# Depolarisation field of a short-circuited ferroelectric film with imperfect electrodes

## Question

A ferroelectric film of thickness $d$ carries a uniform polarisation $P$ along its normal. It lies between two equal metallic electrodes, in which charge is screened over a length $L$. The relative permittivity is $\varepsilon_b$ for the background of the film and $\varepsilon_e$ for the electrodes.

- **(a)** State the premises and derive the screening equation of an electrode.
- **(b)** Find the potential drop in each electrode in terms of the displacement $D$.
- **(c)** Derive the field $E$ in the film at zero applied voltage.
- **(d)** Find the screening charge and its mean distance from the interface.
- **(e)** Confirm the result by minimising an energy.
- **(f)** Derive the limits of thick film, thin film and perfect electrodes.
- **(g)** Find the voltage that cancels the field.
- **(h)** Evaluate the field for 5 nm of BaTiO$_3$ between SrRuO$_3$ electrodes.

## Solution

### (a) Premises and screening equation

SI units are used. The $x$ axis is normal to the film, which fills $0<x<d$. The left electrode fills $x<0$ and the right one $x>d$. The premises are these.

1. All quantities depend on $x$ alone, and all fields point along $x$. A positive component points from left to right, and $E=-d\phi/dx$ with $\phi$ the electrostatic potential.
2. In the film,
$$D=\varepsilon_0\varepsilon_b E+P .$$
Here $P$ is the part of the polarisation that is not contained in the linear background response. It is uniform and held fixed.
3. The film contains no free charge.
4. In the electrodes $D=\varepsilon_0\varepsilon_e E$, where $\varepsilon_e$ describes the bound charge of the metal. The mobile electrons are counted separately, as a free charge density $\rho$.
5. The interfaces carry neither a sheet of free charge nor a dipole layer. Hence $D$ and $\phi$ are continuous there.
6. The electrons of each electrode are in equilibrium, and their density depends on the local chemical potential. This dependence is linearised about the neutral bulk.
7. The electrodes are half-spaces of the same metal, at the same temperature, and neutral far from the film.

Let $e>0$ be the elementary charge, $n$ the electron density and $\mu(n)$ the chemical potential measured from the local electrostatic energy $-e\phi$. Equilibrium within one electrode requires
$$\mu(n)-e\phi=\text{constant}.$$
Let $\delta\phi$, $\delta\mu$ and $\delta n$ be deviations from the values deep in that electrode. Subtracting the bulk value of the equation gives $\delta\mu=e\,\delta\phi$. With $g=dn/d\mu>0$, taken in the bulk at fixed temperature, premise 6 gives
$$\delta n=g\,e\,\delta\phi,\qquad \rho=-e\,\delta n=-e^2g\,\delta\phi .$$

Gauss's law reads $dD/dx=\rho$. In the electrode $D=-\varepsilon_0\varepsilon_e\,d\phi/dx$, so
$$-\varepsilon_0\varepsilon_e\frac{d^2\delta\phi}{dx^2}=-e^2g\,\delta\phi .$$
Division by $-\varepsilon_0\varepsilon_e$ yields the screening equation
$$\frac{d^2\delta\phi}{dx^2}=\frac{\delta\phi}{L^2},\qquad L=\sqrt{\frac{\varepsilon_0\varepsilon_e}{e^2g}} .$$
This defines the screening length $L$ used below. It already contains $\varepsilon_e$.

### (b) Potential drop in the electrodes

The general solution of the screening equation is a sum of a growing and a decaying exponential. Since $\delta\phi$ vanishes deep in each electrode, one of them remains on each side:
$$\delta\phi=\begin{cases}\phi_L\,e^{x/L}, & x<0,\\[2pt] \phi_R\,e^{-(x-d)/L}, & x>d.\end{cases}$$
The constants $\phi_L$ and $\phi_R$ are the interface potentials, each measured from the bulk of its own electrode.

Differentiation gives the fields on the metal sides of the interfaces:
$$E(0^-)=-\frac{\phi_L}{L},\qquad E(d^+)=+\frac{\phi_R}{L}.$$

The film has no free charge, so $dD/dx=0$ inside it. With the continuity of $D$ at both interfaces, one value $D$ holds from $0^-$ to $d^+$. Therefore
$$D=-\frac{\varepsilon_0\varepsilon_e\phi_L}{L}=\frac{\varepsilon_0\varepsilon_e\phi_R}{L},$$
and hence
$$\phi_L=-\frac{LD}{\varepsilon_0\varepsilon_e},\qquad \phi_R=+\frac{LD}{\varepsilon_0\varepsilon_e}.$$

Going from left to right, the potential falls by $0-\phi_L$ in the left electrode and by $\phi_R-0$ in the right one. Both drops are equal and have the same sign:
$$\Delta=\frac{LD}{\varepsilon_0\varepsilon_e}.$$
They add up along the path. Each electrode acts in this respect as a capacitor with capacitance $\varepsilon_0\varepsilon_e/L$ per area.

### (c) Field at zero voltage

The wire that joins the electrodes equalises the electrochemical potential $\mu-e\phi$ of their electrons. Deep inside, both electrodes have the same $\mu$, because they are the same neutral metal at the same temperature. Their bulk electrostatic potentials are therefore equal too, and the total drop from left to right is zero.

In the film, $D$ and $P$ are uniform. By premise 2 the field $E$ is uniform as well, and the potential falls by $Ed$ across the film. The sum of the three drops is
$$\frac{LD}{\varepsilon_0\varepsilon_e}+Ed+\frac{LD}{\varepsilon_0\varepsilon_e}=0 .$$
Inserting $D=\varepsilon_0\varepsilon_bE+P$ gives
$$Ed+\frac{2L}{\varepsilon_0\varepsilon_e}\left(\varepsilon_0\varepsilon_bE+P\right)=0 .$$
Multiplication by $\varepsilon_e$ and collection of the terms in $E$ lead to
$$E\left(\varepsilon_e d+2L\varepsilon_b\right)=-\frac{2LP}{\varepsilon_0}.$$
The bracket is positive, so the equation has one solution:
$$\boxed{E=-\frac{2LP}{\varepsilon_0\left(\varepsilon_e d+2L\varepsilon_b\right)}}$$

The field is opposite to $P$, which makes it a depolarisation field. The units agree: $P/\varepsilon_0$ is a field, and the remaining factor is a ratio of two lengths.

The displacement follows by insertion:
$$D=P-\frac{2L\varepsilon_bP}{\varepsilon_ed+2L\varepsilon_b}=\frac{\varepsilon_ed}{\varepsilon_ed+2L\varepsilon_b}\,P .$$
For $L>0$ it lies between zero and $P$.

**Error to be marked.** Setting $D=P$ in the electrode drops leaves out the background response to $E$. The field then becomes $-2LP/(\varepsilon_0\varepsilon_ed)$. Its magnitude exceeds the correct one by the factor
$$\frac{\varepsilon_ed+2L\varepsilon_b}{\varepsilon_ed}=1+\frac{2L\varepsilon_b}{\varepsilon_ed}.$$

### (d) Screening charge

Let $\sigma$ be the free charge per area of the left electrode. Integrating Gauss's law from deep inside, where $D=0$, up to the interface gives
$$\sigma=\int_{-\infty}^{0}\rho\,dx=D(0^-)-0=D .$$
On the right the same step gives $0-D(d^+)=-D$. The two charges cancel, as charge conservation demands for electrodes that were neutral before the transfer.

For $P>0$ the left charge is positive. It faces the negative bound charge at the left surface of the film, which fixes the sign independently.

The density on the left is proportional to $\delta\phi$ and has the integral $D$, so
$$\rho=\frac{D}{L}\,e^{x/L},\qquad x<0 .$$
Its mean distance from the interface is
$$\frac{1}{D}\int_{-\infty}^{0}(-x)\,\rho\,dx=\frac1L\int_0^\infty s\,e^{-s/L}\,ds=L .$$
The screening charge thus acts on the potential as a sheet that lies a distance $L$ inside the metal. The field $D/(\varepsilon_0\varepsilon_e)$ between this sheet and the interface produces the drop $\Delta$ of part (b).

### (e) Confirmation by an energy minimum

Let a charge $\sigma$ per area pass through the wire from the right electrode to the left one. For a short circuit no source does work, and the equilibrium value of $\sigma$ minimises the free energy $W$ per area at fixed $P$ and temperature.

**Film.** The displacement is $\sigma$, so the field is $(\sigma-P)/(\varepsilon_0\varepsilon_b)$. The energy density of the field and the linear background is $\tfrac12\varepsilon_0\varepsilon_bE^2$. Energy terms that depend on $P$ alone are constant and are left out. The film contributes
$$W_f=\frac{d\,(\sigma-P)^2}{2\varepsilon_0\varepsilon_b}.$$

**Electrodes.** In the left electrode the field is $\sigma e^{x/L}/(\varepsilon_0\varepsilon_e)$. Its energy, including the bound charge of the metal, is
$$\int_{-\infty}^{0}\frac{\varepsilon_0\varepsilon_e}{2}\,\frac{\sigma^2e^{2x/L}}{(\varepsilon_0\varepsilon_e)^2}\,dx=\frac{L\sigma^2}{4\varepsilon_0\varepsilon_e}.$$

The electron gas adds its own free energy. Let $f(n)$ be its density, so that $df/dn=\mu$ and $d^2f/dn^2=1/g$. The first-order terms $\mu\,\delta n$ cancel between the two electrodes, since both have the same bulk $\mu$ and the number of electrons is conserved. The second-order term is $(\delta n)^2/(2g)=\rho^2/(2e^2g)$. With $1/(e^2g)=L^2/(\varepsilon_0\varepsilon_e)$ and $\rho=(\sigma/L)e^{x/L}$ it gives
$$\int_{-\infty}^{0}\frac{L^2}{2\varepsilon_0\varepsilon_e}\,\frac{\sigma^2e^{2x/L}}{L^2}\,dx=\frac{L\sigma^2}{4\varepsilon_0\varepsilon_e}.$$

Each electrode therefore contributes $L\sigma^2/(2\varepsilon_0\varepsilon_e)$, half of it from the field and half from the electron gas. The total is
$$W(\sigma)=\frac{d\,(\sigma-P)^2}{2\varepsilon_0\varepsilon_b}+\frac{L\sigma^2}{\varepsilon_0\varepsilon_e}.$$

**Minimum.** The first derivative must vanish:
$$\frac{dW}{d\sigma}=\frac{d\,(\sigma-P)}{\varepsilon_0\varepsilon_b}+\frac{2L\sigma}{\varepsilon_0\varepsilon_e}=0 .$$
The second derivative is a sum of positive terms, so the stationary point is a minimum. Multiplication by $\varepsilon_0\varepsilon_b\varepsilon_e$ gives
$$\sigma\left(\varepsilon_ed+2L\varepsilon_b\right)=\varepsilon_ed\,P .$$
This is the value of $D$ found in part (c). The field $(\sigma-P)/(\varepsilon_0\varepsilon_b)$ then reproduces the boxed result.

**Energy cost of the polarisation.** Inserting the minimum into $W$ yields
$$W_{\min}=\frac{LdP^2}{\varepsilon_0\left(\varepsilon_ed+2L\varepsilon_b\right)}=-\frac12\,PEd .$$
It is positive because $E$ and $P$ have opposite signs. Incomplete screening thus raises the energy of the uniformly polarised state, in proportion to $P^2$.

### (f) Limits

**Perfect electrodes.** For $L\to0$ at fixed $d$, $\varepsilon_b$ and $\varepsilon_e$, the field tends to zero and $D$ tends to $P$. The screening charge then lies at the interface and compensates the polarisation.

**Thick film.** For $d\to\infty$ at fixed $L$,
$$Ed\to-\frac{2LP}{\varepsilon_0\varepsilon_e}.$$
The voltage across the film approaches a constant, and the field falls as $1/d$.

**Thin film.** For $d\to0$ within the continuum model,
$$E\to E_{oc}=-\frac{P}{\varepsilon_0\varepsilon_b}.$$
This is the field of a film on open circuit with uncharged electrodes, for which $D=0$.

**Between the limits.** The reciprocal of the magnitude is linear in the thickness. For $P>0$,
$$\frac{1}{|E|}=\frac{\varepsilon_0\varepsilon_b}{P}+\frac{\varepsilon_0\varepsilon_e}{2LP}\,d .$$
At fixed $P$ the magnitude thus decreases steadily with $d$. It equals half of $|E_{oc}|$ where both terms on the right are equal, which happens at
$$d^*=\frac{2L\varepsilon_b}{\varepsilon_e}.$$

### (g) Voltage that cancels the field

Let a source hold the left bulk at a potential higher by $V$ than the right bulk. The insulating film carries no current, so each electrode remains in equilibrium by itself and part (b) still holds. The sum of the drops is now $V$:
$$Ed+\frac{2L}{\varepsilon_0\varepsilon_e}\left(\varepsilon_0\varepsilon_bE+P\right)=V .$$
Solving for the field gives
$$E=\frac{\varepsilon_eV-2LP/\varepsilon_0}{\varepsilon_ed+2L\varepsilon_b}.$$
For $V=0$ this is the boxed result. The field vanishes at
$$V_0=\frac{2LP}{\varepsilon_0\varepsilon_e}.$$
At this voltage $D=P$, and the whole applied voltage drops in the electrodes. The value $V_0$ does not depend on the thickness of the film.

### (h) Numerical illustration: BaTiO$_3$ between SrRuO$_3$ electrodes

The film is 5 nm thick and polarised along its normal. For $\varepsilon_b$ the model takes the mean high-frequency dielectric constant of tetragonal BaTiO$_3$, 5.75 (compiled value, Jiangang He 2017). The use of this mean for the direction normal to the film is an assumption.

Three further parameters are assumed: a polarisation $P=$ 0.25 C/m², and for the SrRuO$_3$ electrodes a screening length $L=$ 0.1 nm and a permittivity $\varepsilon_e=$ 8. The results are those of the model with these parameters.

The bracket in the denominator is
$$\varepsilon_ed+2L\varepsilon_b ,$$
with the value 41.1 nm. The boxed formula and the relations of parts (b) to (g) then give the following.

| Quantity | Expression | Value |
|---|---|---|
| Depolarisation field | $E$ | −0.137 V/nm |
| Drop across the film | $Ed$ | −0.686 V |
| Drop in each electrode | $LD/(\varepsilon_0\varepsilon_e)$ | 0.343 V |
| Screening charge per area | $D$ | 0.243 C/m² |
| Screened fraction | $D/P$ | 0.972 |
| Open-circuit field | $E_{oc}$ | −4.91 V/nm |
| Thickness for half of $E_{oc}$ | $d^*$ | 0.144 nm |
| Energy cost per area | $W_{\min}$ | 0.0858 J/m² |
| Cancelling voltage | $V_0$ | 0.706 V |

The drop across the film and the two electrode drops add up to zero, as the short circuit requires. The film is thicker than $d^*$, so the magnitude of its field is less than half of the open-circuit value. The depolarisation field of the model film is **$E=$ −0.137 V/nm**, directed against the polarisation.

The two limiting lines cross at $d^*=$ 0.144 nm, where the full field magnitude is half of $|E_{oc}|$ and passes from the thin-film plateau to the $1/d$ fall. Plotted is $|E|$ at zero voltage against the film thickness, with $P=$ 0.25 C/m², $L=$ 0.1 nm, $\varepsilon_b=$ 5.75 and $\varepsilon_e=$ 8 held fixed. The continuum model is continued here to very small $d$ to show the thin-film limit.

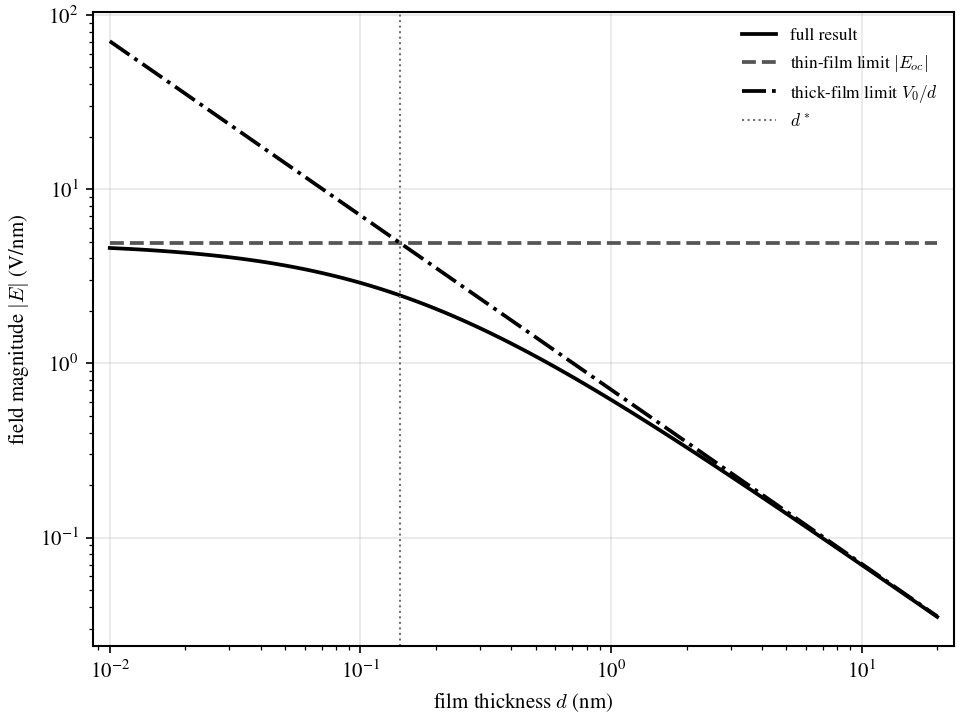

